Fermi-Dirac equilibrium from final-state rejection in Monte Carlo transport

CONVENTIONS

Momentum space is divided into M cells, i = 1 … M. Each cell holds the same number G of states, with the two spin states counted separately. Cell i has energy E_i, and f_i is the fraction of its states that is occupied. The lattice temperature is T, and β = 1/(k_B T). The channel is uniform and no field is applied.

The bare rate S_ij is the rate at which an electron in cell i is offered a move to cell j, computed as if all final states were empty. Detailed balance at the lattice temperature means

S_ij exp(−βE_i) = S_ji exp(−βE_j)   (1)

for every pair of cells. Two cells are linked if S_ij > 0; by (1), S_ji > 0 as well. The rates connect all states if every cell can be reached from every other through a chain of links.

PROBLEM 1. Bare phonon rates

Cell 2 lies one phonon energy ħω above cell 1. The phonons are held at temperature T, with mean number N = 1/(exp(βħω) − 1). The bare absorption rate is S_12 = A N and the bare emission rate is S_21 = A (N + 1), with the same prefactor A. Show that (1) holds, and find the occupation that these rates produce if every offered move is accepted.

Solution. From the formula for N, N + 1 = exp(βħω)/(exp(βħω) − 1). Therefore

S_12/S_21 = N/(N + 1) = exp(−βħω) = exp(−β(E_2 − E_1)),

which is (1). Elastic scattering with S_12 = S_21 and E_1 = E_2 satisfies (1) too.

At T = 300 K and an assumed phonon energy of 30 meV, the ratio of absorption to emission is 0.313.

If every offer is accepted, the flow from i to j is S_ij f_i per state of a cell. With f_i = C exp(−βE_i), condition (1) makes the flows i → j and j → i equal. The bare rates thus hold a Maxwell-Boltzmann distribution stationary. Nothing in it keeps f_i below 1, since C is set by the density.

PROBLEM 2. The kinetic equation with rejection

Each offered move from i to j is now put to a test. A random number r, uniform between 0 and 1, is drawn, and the move is accepted if r < 1 − f_j. After a rejection the electron keeps its old state and the clock keeps running. Derive the equation for f_i. Show that it conserves the electron number and keeps f_i between 0 and 1.

Solution. In a short time dt an electron in cell i receives an offer to cell j with probability S_ij dt. The offer passes with probability 1 − f_j. The mean-field premise is that this probability depends on the current mean occupation of the final cell alone, and not on correlations between individual electrons. Cell i holds G f_i electrons, so the flow from i to j, divided by G, is

J_ij = S_ij f_i (1 − f_j),   (2)

and the kinetic equation is

df_i/dt = Σ_j (J_ji − J_ij).   (3)

Summed over i, the right side contains each flow once with a plus sign and once with a minus sign. The sum Σ_i f_i is therefore constant.

At f_i = 0 the outflow vanishes, so df_i/dt ≥ 0. At f_i = 1 the inflow vanishes, so df_i/dt ≤ 0. An occupation that starts between 0 and 1 stays there.

PROBLEM 3. Fermi-Dirac is stationary

Insert f_i = 1/(1 + exp(β(E_i − μ))) into (3), for any μ. Then work out the two cells of Problem 1 at half filling, f_1 + f_2 = 1. What changes if a rejected offer is redrawn at once until one is accepted, with no time added?

Solution. The Fermi-Dirac form gives f_i = (1 − f_i) exp(βμ) exp(−βE_i). Put this into (2):

J_ij = exp(βμ) [S_ij exp(−βE_i)] (1 − f_i)(1 − f_j).

By (1) the bracket keeps its value when i and j are exchanged, and so does the rest. Hence J_ij = J_ji for each pair, and every term of (3) vanishes. The level μ is not set by the rates.

For the two cells, half filling places μ midway between E_1 and E_2, because then f_1 = 1 − f_2. The upper cell has

f_2 = 1/(1 + exp(βħω/2)) = 0.359.

Direct balance of the flows confirms it: with f_1 = 1 − f_2, the condition J_12 = J_21 reads (1 − f_2)² exp(−βħω) = f_2².

With redrawing, the electron in cell 1 has a single destination. The offer is repeated until it passes, so the flow returns to S_12 f_1, and likewise S_21 f_2 for the way back. Balance now gives f_2/f_1 = exp(−βħω), or

f_2 = 1/(1 + exp(βħω)) = 0.239.

This is the Maxwell-Boltzmann ratio. The exclusion factor acts through the time that the electron spends in its old state after a rejection, so a rejected event has to count as self-scattering.

PROBLEM 4. When is it the sole stationary state?

Let the bare rates connect all M cells, and let the electrons fill the cells partly, 0 < Σ_i f_i < M. Show that every stationary solution of (3) is a Fermi-Dirac distribution and that the electron number fixes μ. Then examine elastic scattering combined with phonons of one fixed energy.

Solution. First, no cell is completely full. If f_i = 1 in a stationary state, the inflow to cell i is zero, so its outflow Σ_j S_ij (1 − f_j) must be zero too. All cells linked to i are then full, and, following the links, all M cells are full. This contradicts partial filling.

One may therefore define

u_i = exp(βE_i) f_i/(1 − f_i),   K_ij = S_ij exp(−βE_i) = K_ji.

In these variables the net flow into cell i from cell j is

J_ji − J_ij = K_ij (1 − f_i)(1 − f_j)(u_j − u_i).   (4)

Choose the cell with the largest u. Each of its terms (4) is zero or negative, yet their sum is zero in a stationary state. Each term is then zero, and every linked cell has the same u. Those cells also hold the largest value, so the argument repeats along the links until it has covered all cells.

The common value of u is positive, since u = 0 would mean no electrons. Call it exp(βμ). Then f_i/(1 − f_i) = exp(β(μ − E_i)), which is the Fermi-Dirac distribution. Because df_i/dμ = β f_i (1 − f_i) > 0, the sum Σ_i f_i rises steadily from 0 to M as μ runs from −∞ to +∞. One value of μ matches the given electron number.

Now take elastic scattering plus phonons of a single energy ħω. From energy E an electron reaches the energies E + sħω, with s a whole number. These energies form a ladder, and no link joins different ladders. Each ladder conserves its own electron number and can keep its own μ. Fermi-Dirac with one common μ is still stationary, but the initial state decides whether it can be reached. A process that exchanges a continuous range of energies joins the ladders.

PROBLEM 5. Fermi level and rejection in a two-dimensional channel

Electrons occupy one parabolic subband of mass m, with two spin states and E measured from the subband bottom. Take the limit of fine cells and let the band extend to infinite energy. Find μ for a sheet density n. Then find the mean accepted fraction of elastic offers if their bare rate does not depend on energy.

Solution. Up to energy E there are 2πk²/(2π)² states per area, with k² = 2mE/ħ². The density of states is the derivative, g = m/(πħ²), a constant. Integration gives

n = g ∫₀^∞ dE/(1 + exp((E − μ)/k_B T)) = g k_B T ln(1 + exp(μ/k_B T)).

With the dimensionless density ν = n/(g k_B T), this is solved by

μ = k_B T ln(exp(ν) − 1),   f(0) = 1 − exp(−ν).   (5)

An elastic offer from energy E ends at E and passes with probability 1 − f(E). The average over the electrons is a = ∫f(1 − f)dE / ∫f dE. Since f(1 − f) = −k_B T df/dE, the upper integral equals k_B T f(0), while the lower one is k_B T ν. Hence

a = (1 − exp(−ν))/ν.   (6)

As ν → 0, a → 1 and rejection drops out.

PROBLEM 6. An InGaAs channel

Apply the results to a model InGaAs channel with n = 5 × 10¹² cm⁻² at 300 K. The model has one parabolic subband with an assumed mass of 0.05 free-electron masses. Its bare processes are elastic scattering at an energy-independent rate, the phonons of Problem 1 with a constant prefactor A, and acoustic phonons with a continuous range of energies. All obey (1), and together they connect all states. Give the values that a zero-field simulation should reproduce.

Solution. The density of states is g = 2.09 × 10¹³ eV⁻¹ cm⁻², so ν = 9.26. Equation (5) puts the Fermi level 239 meV above the subband bottom. An offer into a state at the bottom passes with probability exp(−ν) = 9.5 × 10⁻⁵.

The mean kinetic energy is

⟨E⟩ = (g/n) ∫₀^∞ E f(E) dE = 124 meV,

which is 4.81 times k_B T. Equation (6) gives a = 0.108, so the fraction 0.892 of the elastic offers is rejected.

With rejection switched off, Problem 1 applies: f(E) = ν exp(−E/k_B T), with a mean energy of k_B T = 25.9 meV. The occupation at the subband bottom would be ν = 9.26, which exceeds 1 and violates the exclusion principle.

Switching rejection off replaces the Fermi-Dirac occupation by the Maxwell-Boltzmann one; both are plotted against energy for n = 5 × 10¹² cm⁻², T = 300 K and a mass of 0.05 free-electron masses. With rejection, f(E) stays below 1 and starts its steep fall near μ. Without it, the occupation exceeds 1 up to 57.5 meV and lies far below the Fermi-Dirac curve at high energies.

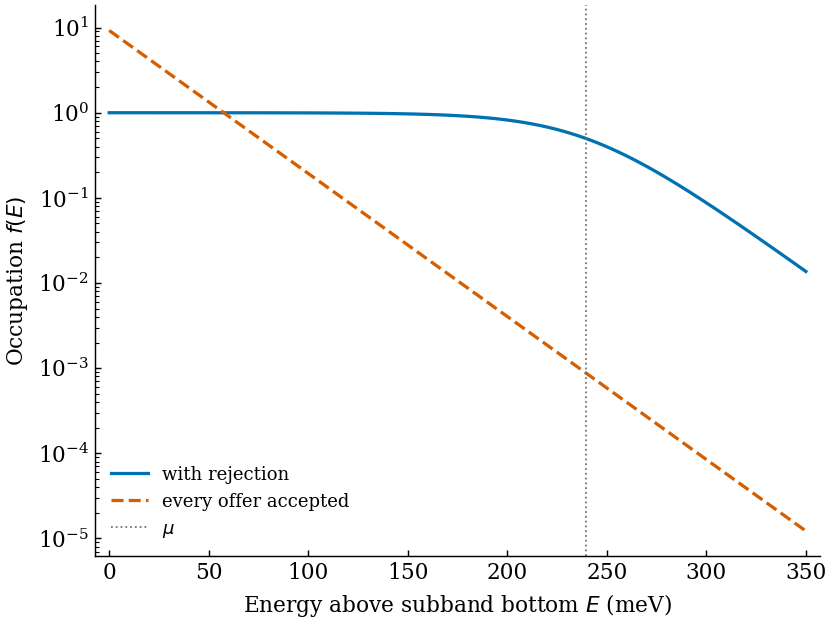

The phonon events offer a further test. For an electron at E = μ, the final states lie at μ + ħω and μ − ħω, both inside the subband. The acceptance probabilities are

absorption: 1/(1 + exp(−βħω)) = 0.761
emission: 1/(1 + exp(βħω)) = 0.239

Their ratio is exp(βħω), while the bare rates have the ratio exp(−βħω). The accepted rates are therefore equal: at the Fermi level an electron absorbs and emits these phonons equally often.

These values are those of the model with its assumed mass and phonon energy. The Fermi-Dirac form itself follows from detailed balance, connected states and the mean-field acceptance 1 − f, and the sheet density then fixes μ.